# Reading lifetime parameters from ramped breakdown

Two groups of nominally identical capacitors have a silicon oxynitride (SiON) dielectric 1.5 nm thick. Each group contains 200 devices. Every device is ramped from zero volts at a constant rate $R$ until it breaks down, and its breakdown voltage is recorded.

The readings below were made up for this exercise and rounded to 1 mV. A sample quantile at fraction $p$ is the voltage by which that fraction of the group has broken down. The three columns use $p_L=$ 0.1, $p=1-1/e$ and $p_H=$ 0.9.

| Group | $R$ (V/s) | $V_L$ (V) | $V_{63}$ (V) | $V_H$ (V) |
|---|---|---|---|---|
| 1 | 0.01 | 2.502 | 2.603 | 2.642 |
| 2 | 10 | 2.893 | 3.019 | 3.065 |

**Your task:** find the voltage exponent $n$ of the lifetime and the Weibull slope $\beta$ of the failure times at constant voltage, each with its standard error.

## Step 1. From constant voltage to a ramp

Take these premises.

1. At constant voltage, the fraction failed by time $t$ is $F=1-\exp[-(t/\eta)^\beta]$, with $\beta$ independent of voltage.
2. The characteristic time follows $\eta(V)\propto V^{-n}$ over the whole ramp.
3. Under changing voltage, $t/\eta$ is replaced by the accumulated exposure $u=\int dt/\eta(V(t))$, so that $F=1-\exp(-u^\beta)$.

**Pause and predict.** The ramp spends equal times in equal voltage intervals. Will the exposure grow as $V^n$ or as a different power?

Put $V'=Rt$ and integrate:

$$u=\frac{1}{R}\int_0^V\frac{dV'}{\eta(V')}=\frac{1}{R\,\eta(V)}\int_0^V\left(\frac{V'}{V}\right)^n dV'=\frac{V}{(n+1)R\,\eta(V)}.$$

Since $1/\eta\propto V^n$, the exposure grows as $V^{n+1}/R$. The integration has added one to the exponent.

Define $V_{63}$ by $u=1$, where $F=1-1/e$. Then $u=(V/V_{63})^{n+1}$, and

$$F=1-\exp\left[-\left(\frac{V}{V_{63}}\right)^m\right],\qquad m=\beta(n+1),\qquad V_{63}\propto R^{1/(n+1)}.$$

The breakdown voltages are therefore Weibull distributed with slope $m$.

## Step 2. Find the exponent

**Pause and predict.** Which columns of the table give $n$ without any knowledge of $\beta$?

Each of the three does. A fixed failed fraction corresponds to the same $u$ in both groups, so the voltage at that fraction is proportional to $R^{1/(n+1)}$. Use the $V_{63}$ column, where $u=1$. With $\rho=R_2/R_1$, define

$$s=\frac{\ln(V_{63,2}/V_{63,1})}{\ln\rho}=\frac{1}{n+1}.$$

The readings give $s=$ 0.02146, hence

$$n=\frac1s-1= 45.6.$$

The condition $u=1$ also gives a lifetime at constant voltage:

$$\eta(V_{63})=\frac{V_{63}}{(n+1)R}.$$

This is the ramp time to $V_{63}$ divided by $n+1$. For group 1 the ramp time is 260 s, and the characteristic time at a constant 2.603 V is 5.59 s.

## Step 3. Find the Weibull slope

The two values of $V_{63}$ cannot supply $\beta$. The spread within a group can.

**Pause and predict.** If $n$ were larger at the same $\beta$, would the breakdown voltages lie closer together or further apart on a logarithmic scale?

Write $\lambda_p=-\ln(1-p)$. The Weibull law becomes a straight line:

$$\ln\lambda_p=m\ln\frac{V_p}{V_{63}}.$$

Subtract the lower quantile from the upper one:

$$w=\ln\frac{V_H}{V_L}=\frac{Z}{m},\qquad Z=\ln\frac{\lambda_H}{\lambda_L}.$$

A larger $n$ makes $m$ larger and $w$ smaller, so the voltages lie closer together.

The groups give $w_1=$ 0.0544 and $w_2=$ 0.0578. The model assigns both the same width, so use the mean $\bar w$. With $Z=$ 3.08,

$$m=\frac{Z}{\bar w}= 55.0,\qquad \beta=ms=\frac{Zs}{\bar w}= 1.18.$$

Two ramp rates thus determine both parameters once the spread is used along with the shift of $V_{63}$.

## Step 4. Carry the sampling errors through

Assume that the devices fail independently, and keep errors to first order in $1/\sqrt N$, where $N$ is the number of devices per group.

At the true quantile $V_p$, the observed failed fraction differs from $p$ by a random amount $\epsilon_p$. Counting failures gives, for $p\le q$,

$$\operatorname{cov}(\epsilon_p,\epsilon_q)=\frac{p(1-q)}{N}.$$

To turn a fraction error into a voltage error, differentiate the straight-line form:

$$\frac{d\ln\lambda_p}{dp}=\frac{1}{(1-p)\lambda_p}.$$

A surplus of failures moves the sample quantile down, so $\delta\ln V_p=-\epsilon_p/[m(1-p)\lambda_p]$. It follows that

$$\operatorname{cov}(\ln V_p,\ln V_q)=\frac{1}{Nm^2}\,\frac{p}{(1-p)\lambda_p\lambda_q}\qquad(p\le q).$$

**The exponent.** At $V_{63}$, $\lambda=1$ and $p/(1-p)=e-1$. The two groups are independent, so their variances add in the difference of logarithms. Dividing by $s\ln\rho$ and using $ms=\beta$,

$$r_n=\frac{\sigma_n}{n+1}=\frac{1}{\beta\ln\rho}\sqrt{\frac{2(e-1)}{N}}.$$

**The width.** The variance of $w$ in one group is $K/(Nm^2)$, where

$$K=\frac{p_L}{(1-p_L)\lambda_L^2}+\frac{p_H}{(1-p_H)\lambda_H^2}-\frac{2p_L}{(1-p_L)\lambda_L\lambda_H}.$$

Averaging two groups halves the variance. Since $w=Z/m$,

$$r_w=\frac{\sigma_{\bar w}}{\bar w}=\frac1Z\sqrt{\frac{K}{2N}}.$$

**Pause and predict.** Within one group, $V_{63}$ and $w$ are computed from the same devices. Must a covariance be added when $s$ and $\bar w$ are combined into $\beta$?

No. The shift contains $+\ln V_{63,2}$ and $-\ln V_{63,1}$, while $\bar w$ contains both widths with the same sign. With equal $N$ and $m$, the two covariances cancel. Therefore

$$\frac{\sigma_\beta}{\beta}=\sqrt{r_n^2+r_w^2}.$$

Evaluated at the inferred parameters, $r_n$ is 1.61 percent and $r_w$ is 5.33 percent. The answers are

$$n= 45.6\pm 0.7,\qquad \beta= 1.18\pm 0.07.$$

The width contributes more to the error of $\beta$ than the shift does.

**Pause and predict.** What happens if the ramp rates span one decade instead of three, with the same $N$ and $\beta$?

The error $r_n$ is inversely proportional to $\ln\rho$, so it triples. The error $r_w$ does not contain $\rho$. The relative error of $\beta$ changes from 5.56 percent to 7.19 percent.

## Step 5. Check the rounding

Each reading can be off by up to $h=$ 0.5 mV. To first order, the largest resulting relative error of $n+1$ is

$$\frac{h}{\ln(V_{63,2}/V_{63,1})}\left(\frac1{V_{63,1}}+\frac1{V_{63,2}}\right),$$

which is 0.24 percent. For $\bar w$, the corresponding bound is

$$\frac{h}{2\bar w}\sum_{i=1}^{2}\left(\frac1{V_{L,i}}+\frac1{V_{H,i}}\right),$$

or 0.65 percent. The bound for $\beta$ is the sum of the two. For both parameters, the rounding bound is smaller than the sampling standard error.

## Step 6. Read the same data with another law

Replace premise 2 by $\eta(V)\propto e^{-\gamma V}$ and keep the others. The exposure is now

$$u=\frac{1-e^{-\gamma V}}{\gamma R\,\eta(V)}.$$

Neglect $e^{-\gamma V}$ against 1. With the $\gamma$ found below, it equals 9.1 × 10⁻¹⁹ at the lowest voltage in the table. Then

$$F=1-\exp\left[-\exp\left(\frac{V-V_{63}}{b}\right)\right],\qquad b=\frac1{\beta\gamma},\qquad \frac{dV_{63}}{d\ln R}=\frac1\gamma.$$

This is a smallest-extreme-value distribution. Voltage differences now take the place of voltage ratios:

$$\frac1\gamma=\frac{V_{63,2}-V_{63,1}}{\ln\rho},\qquad b=\frac{\bar W}{Z},\qquad W=V_H-V_L,$$

where $\bar W$ is the mean of the two groups. The results are $\gamma=$ 16.6 V$^{-1}$ and $\beta=$ 1.19.

**Pause and predict.** Which feature of the table could distinguish the two laws?

The power law requires equal $w$ in both groups, while the exponential law requires equal $W$. For either law, the difference between the two widths, divided by their mean, has standard error $\sqrt{2K/N}/Z$. The observed mismatch is 0.55 standard errors for the power law and 1.9 for the exponential law. If rejection requires two standard errors, this comparison rejects neither.

## Practice: project to a lower voltage

Find the characteristic time at a constant 1.2 V under each law. For the power law, find the standard error of its logarithm as well.

**Solution.** Start from group 1. Let $x=\ln(V_{63,1}/V_u)$, where $V_u$ is the lower voltage. The two laws give

$$\eta_P=\frac{V_{63,1}}{(n+1)R_1}e^{nx},\qquad \eta_E=\frac{e^{\gamma(V_{63,1}-V_u)}}{\gamma R_1}.$$

These are 1.2 × 10¹⁶ s and 7.9 × 10¹⁰ s.

For the error, substitute $n+1=1/s$ and differentiate with respect to the two values of $\ln V_{63}$:

$$\delta\ln\eta_P=(n+1-B)\,\delta\ln V_{63,1}+B\,\delta\ln V_{63,2},\qquad B=\frac{1-(n+1)x}{s\ln\rho}.$$

Each $\ln V_{63}$ has variance $(e-1)/(Nm^2)$, and the groups are independent. Hence

$$\sigma_{\ln\eta_P}=\frac1m\sqrt{\frac{e-1}{N}\left[(n+1-B)^2+B^2\right]}= 0.62.$$

The two projections differ by 11.9 in natural logarithm, more than ten times this standard error. For these data, the choice of voltage law therefore changes the projected lifetime far more than one standard error of sampling does.

The two curves nearly coincide between the measured values of $V_{63}$ and spread apart towards lower voltage, where the power law gives the longer time. They show the characteristic time at constant voltage under each law, with $n=$ 45.6 and $\gamma=$ 16.6 V$^{-1}$ held at the values inferred from the table.

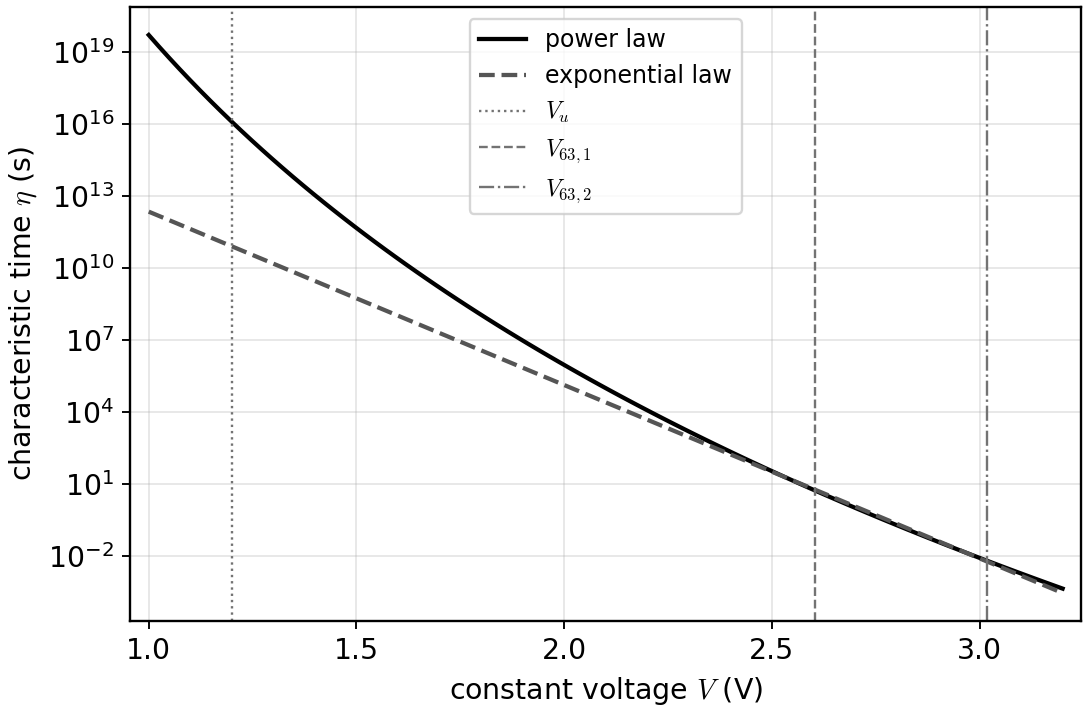

